**Question**

> Torus quantisation with spin reproduces the Sommerfeld levels of hydrogen-like $\mathrm{Pb}^{81+}$ with a point nucleus. I would like to use that result to predict responses. Suppose I change one thing at a time:
>
> 1. the nuclear charge goes from $Z=$ 82 to $Z=$ 83;
> 2. the bound particle has twice the electron mass;
> 3. the bound particle has no spin;
> 4. its magnetic moment gets an assumed anomaly $a=$ 0.001, so that $g=2(1+a)$ in place of $g=2$.
>
> Which way do the levels move, and by how much? Can the signs be seen before the arithmetic is done?

**Answer**

The signs follow from two questions. Does the change alter the orbits at fixed actions, or does it alter the actions that are allowed? Changes 1 and 2 are of the first kind, changes 3 and 4 of the second.

## The rule and its conventions

I use units $m=c=\hbar=1$ in the formulas and restore $mc^2$ in the energies. The nucleus is fixed, $V=-z/r$ with $z=Z\alpha$, and $\alpha$ is the fine-structure constant. The energy $E$ includes the rest energy, and the binding energy is $B=mc^2-E$.

Along an orbit the leading semiclassical wave is $e^{iS}$ times a transported spinor. Let the spin turn by an angle $\vartheta_k$ about the orbital angular momentum $\mathbf L$ along torus cycle $k$. A spin component $m_s=\pm\tfrac12$ along $\mathbf L$ then acquires the phase $-m_s\vartheta_k$. With Maslov index $\mu_k$, single-valuedness gives

$$I_k=n_k+\frac{\mu_k}{4}+m_s\frac{\vartheta_k}{2\pi}.$$

This needs spin rotations on different cycles that commute. Here the radial cycle and the cycle of $L=|\mathbf L|$ both turn the spin about the fixed axis $\mathbf L$, so they commute. Both have $\mu=2$. The third action, $L_z$, does not enter the energy of a central field.

**The $L$ cycle.** It is generated by the total angular momentum, which rotates orbit and spin together. One circuit turns the spin by $\vartheta_L=2\pi$.

**The radial cycle.** For a particle with kinetic plus rest energy $\varepsilon=E-V$, the Thomas–Bargmann–Michel–Telegdi law gives a precession about $\mathbf L$ at the rate

$$\Omega=\frac{V'L}{r\,\varepsilon}\left[a+\frac{1}{\varepsilon+1}\right].$$

Take $a=0$ first. The radial momentum obeys

$$p_r^2=\left(E+\frac zr\right)^2-1-\frac{L^2}{r^2},$$

and $dt=\varepsilon\,dr/p_r$. Write $\lambda=\sqrt{L^2-z^2}$ and $u=1/r$. During one radial period the spin turns by

$$\theta=2L\int_{u_1}^{u_2}\left[1-\frac{E+1}{E+1+zu}\right]\frac{du}{p_r}=\frac{2\pi L}{\lambda}-2\pi .$$

The two integrals used are $\int du/p_r=\pi/\lambda$ and $\int du/[(E+1+zu)p_r]=\pi/[(E+1)L]$.

In the same time the orbit advances in azimuth by $\Delta\phi=2\pi L/\lambda$. To close the cycle on the torus, orbit and spin are rotated back together by $\Delta\phi$. Hence

$$\vartheta_r=\theta-\Delta\phi=-2\pi ,\qquad \vartheta_L=+2\pi .$$

The results contain neither $E$ nor $L$ nor $z$. The quantised actions are therefore

$$I_r=n+\tfrac12-m_s,\qquad L=\ell+\tfrac12+m_s .$$

Both are integers. In terms of the Dirac quantum number, $L=|\kappa|=j+\tfrac12$. I write $n_r$ for the value of $I_r$. For $m_s=+\tfrac12$ it starts at 0, and for $m_s=-\tfrac12$ it starts at 1.

## From actions to energy

The radial action is

$$I_r=\frac1\pi\int_{r_1}^{r_2}p_r\,dr=\frac{zE}{\sqrt{1-E^2}}-\lambda .$$

With $N=n_r+\sqrt{\kappa^2-z^2}$ this is solved by

$$E=mc^2\left[1+\frac{z^2}{N^2}\right]^{-1/2}.$$

The Dirac equation leads to the same condition. Let its radial functions be $G$ and $F$, with

$$G'=-\frac{\kappa}{r}G+\left(E+1+\frac zr\right)F,\qquad F'=\frac{\kappa}{r}F-\left(E-1+\frac zr\right)G .$$

Insert $r^{\lambda}e^{-qr}$ times polynomials of degree $n_r$, with $q=\sqrt{1-E^2}$. The lowest power requires $\lambda^2=\kappa^2-z^2$. The highest power fixes the ratio of the leading coefficients, $f/g=-q/(E+1)$. In the next power, the combination from which the lower coefficients drop out reads

$$q(\lambda+n_r+\kappa)+\frac{zq^2}{E+1}=-q(\lambda+n_r-\kappa)+z(E+1).$$

It reduces to $q(\lambda+n_r)=zE$, the torus condition. For $n_r=0$ the first equation also demands $\lambda+\kappa=-zq/(E+1)<0$, so $\kappa$ must be negative. This is the case $m_s=+\tfrac12$, in agreement with the torus count. The spin angles thus turn the half-integers of the Maslov terms into the integers of the Dirac levels.

Four states are needed below, labelled by $n=n_r+|\kappa|$, $\ell$ and $j$:

| State | $I_r$ | $L$ | $E/mc^2$ |
|---|---|---|---|
| $1s_{1/2}$ | 0 | 1 | $\sqrt{1-z^2}$ |
| $2s_{1/2}$, $2p_{1/2}$ | 1 | 1 | $\sqrt{(1+\sqrt{1-z^2})/2}$ |
| $2p_{3/2}$ | 0 | 2 | $\sqrt{1-z^2/4}$ |

For the unchanged ion, $z=$ 0.5984. The $1s$ binding energy is 101.6 keV, and the fine-structure interval $2p_{3/2}-2p_{1/2}$ is 2.653 keV.

## Change 1: one more nuclear charge

**Reasoning.** The spin angles do not depend on $z$, so each level keeps its actions while the orbit deforms. Differentiate $I_r(E,L,z)$ at fixed actions. Since $\partial p_r/\partial E=\varepsilon/p_r$ and $\partial p_r/\partial z=\varepsilon/(r\,p_r)$,

$$\left.\frac{\partial E}{\partial z}\right|_{I_r,L}=-\left\langle\frac1r\right\rangle ,$$

where the average is over time. Every level moves down. The levels whose orbits have the larger mean $1/r$ move further.

For $1s$ the size follows from a logarithmic derivative:

$$\frac{d\ln B}{d\ln Z}=1+\frac{1}{\sqrt{1-z^2}} .$$

This exceeds 2, the value for $z\to0$. Here it is 2.25, so one unit of charge should raise the binding by about 2.74 %, or 2.78 keV.

**Calculation.** The full formula at $Z=$ 83, that is for $\mathrm{Bi}^{82+}$, gives a binding energy of 104.4 keV. The increase is 2.81 keV, somewhat more than the linear estimate because the slope itself grows with $Z$.

The fine-structure interval $\Delta$ responds more strongly:

$$\frac{d\ln \Delta}{d\ln Z}=\frac{mc^2z^2}{4\Delta}\left[\frac{1}{\sqrt{1-z^2}\,\sqrt{(1+\sqrt{1-z^2})/2}}-\frac{1}{\sqrt{1-z^2/4}}\right].$$

Its value is 4.61, above the exponent 4 of the limit $z\to0$. Both $2p$ levels fall, $2p_{1/2}$ by 0.741 keV and $2p_{3/2}$ by 0.589 keV. The interval widens by 153 eV.

## Change 2: twice the mass

**Reasoning.** Mass sets the scales of length and energy, but $z$ and the spin angles are pure numbers. If $m$ doubles, the orbit with the same actions has half the size and twice the momentum. Its speed at corresponding points is the same, and so is the angle through which its spin turns in one radial period. No action changes.

**Calculation.** In the energy formula $m$ appears as a factor. The $1s$ binding, measured from the new rest energy, therefore doubles to 203.2 keV. The fine-structure interval doubles to 5.305 keV. Their ratio, 0.0261, stays as it was. A change of mass rescales the spectrum, while a change of charge alters its proportions.

## Change 3: no spin

**Reasoning.** Without spin the angles $\vartheta_k$ are absent, and the actions are half-integers:

$$I_r=n+\tfrac12,\qquad L=\ell+\tfrac12 .$$

Start from this spinless torus and add spin. The actions shift by $\delta I_r=-m_s$ and $\delta L=+m_s$. To first order,

$$\delta E=m_s(\omega_L-\omega_r),\qquad \omega_L=\frac{\partial E}{\partial L},\quad \omega_r=\frac{\partial E}{\partial I_r}.$$

From the energy formula, $\omega_L/\omega_r=L/\lambda$, which exceeds 1. Spin parallel to $\mathbf L$ raises the level and antiparallel spin lowers it. Removing the spin must therefore do the reverse: $2p_{3/2}$ falls, $2p_{1/2}$ rises, and they merge.

The size comes from

$$\omega_r=mc^2\,\frac{z^2}{(N^2+z^2)^{3/2}}$$

at $I_r=\tfrac12$, $L=\tfrac32$. The estimated shift of each level is $\tfrac12\omega_r(L/\lambda-1)=$ 1090 eV.

**Calculation.** The merged spinless level has

$$N=\tfrac12+\sqrt{\tfrac94-z^2}.$$

With this $N$, the energy formula shows $2p_{1/2}$ rising by 1880 eV and $2p_{3/2}$ falling by 771 eV. The signs are as predicted. The linear estimate lies between the two sizes, and the difference comes from higher orders in the shift of the actions.

At every nuclear charge shown, $2p_{1/2}$ rises by more than $2p_{3/2}$ falls, while the linear estimate gives both the same size. The curves are the shifts of the two levels when the spin is removed, plotted against $Z$ with the particle's mass held at the electron mass; the vertical line marks $Z=$ 82.

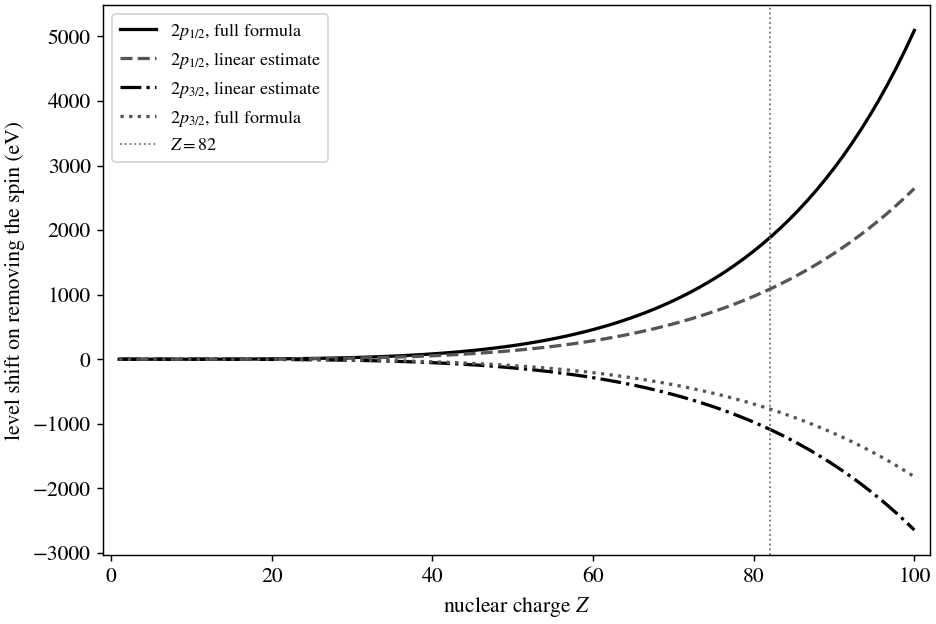

The $\ell=0$ levels respond in another way. Their spinless angular momentum is $L=\tfrac12$, which is smaller than $z=$ 0.5984. Near the centre

$$p_r^2\simeq\frac{z^2-L^2}{r^2}>0,$$

so the orbit has no inner turning point. It falls into the centre, and there is no torus to quantise. For a spinless particle the $\ell=0$ tori require $Z<1/(2\alpha)=$ 68.5. In the original ion the spin angle lifts the smallest $L$ from $\tfrac12$ to 1, which exceeds $z$. The $1s$ torus of this ion thus owes its existence to the spin term.

## Change 4: an anomalous magnetic moment

**Reasoning.** The anomaly adds to the precession rate a term $aV'L/(r\varepsilon)$. In an attractive field $V'>0$, so for $a>0$ the spin turns further in the sense of the orbit. The $L$ cycle still gives $2\pi$, because it is a joint rotation of orbit and spin. The radial angle becomes less negative:

$$\delta\vartheta_r=2aL\int_{r_1}^{r_2}\frac{V'\,dr}{r\,p_r}=2\pi a\,\frac{E}{mc^2}\,\frac{|\kappa|z^2}{\lambda^3}>0 .$$

The radial action changes by $m_s\,\delta\vartheta_r/2\pi$. Since $\omega_r>0$, states with $m_s=+\tfrac12$ go up and states with $m_s=-\tfrac12$ go down.

This breaks a degeneracy. Two states with the same $|\kappa|$ and the same $n_r\ge1$ share one torus when $a=0$, with opposite $m_s$. Take $4d_{5/2}$ and $4f_{5/2}$, for which $L=3$ and $I_r=1$. The first has spin parallel to $\mathbf L$, the second antiparallel. So $4d_{5/2}$ must rise above $4f_{5/2}$.

For the size, multiply $\omega_r$ by $\delta\vartheta_r/2\pi$:

$$\Delta E=a\,mc^2\,\frac{|\kappa|\,z^4N}{\lambda^3(N^2+z^2)^2}\;\longrightarrow\;\frac{a\,mc^2z^4}{n^3\kappa^2}\quad(z\to0).$$

The limiting form gives an estimate of 0.114 eV.

**Calculation.** At the actual $z$ the extra angle is 2.63 × 10⁻⁴ rad per radial cycle. The complete expression gives a splitting of 0.121 eV, larger than the estimate. It holds to first order in $a$ and to leading order in $\hbar$. It is a result for the model particle with the assumed anomaly.

The splitting is proportional to $a$, so a negative anomaly would reverse the order of the two levels.

## The responses side by side

| Change | Orbits at fixed actions | Allowed actions | Response |
|---|---|---|---|
| $Z\to Z+1$ | pulled inward | unchanged | $1s$ binding up by 2.81 keV |
| $m\to2m$ | half the size | unchanged | all binding energies and intervals doubled |
| spin removed | unchanged | integers become half-integers | $2p_{1/2}$ up by 1880 eV, $2p_{3/2}$ down by 771 eV, no $\ell=0$ tori |
| $g=2\to2(1+a)$ | unchanged | $I_r$ shifted by $m_s\,\delta\vartheta_r/2\pi$ | $4d_{5/2}$ above $4f_{5/2}$ by 0.121 eV |

The integer actions survive a change of charge or mass because the Coulomb spin angles are $\mp2\pi$ on every bound torus. They do not survive a change of the precession law, and the degeneracy of the two spin states on one torus is lost with them.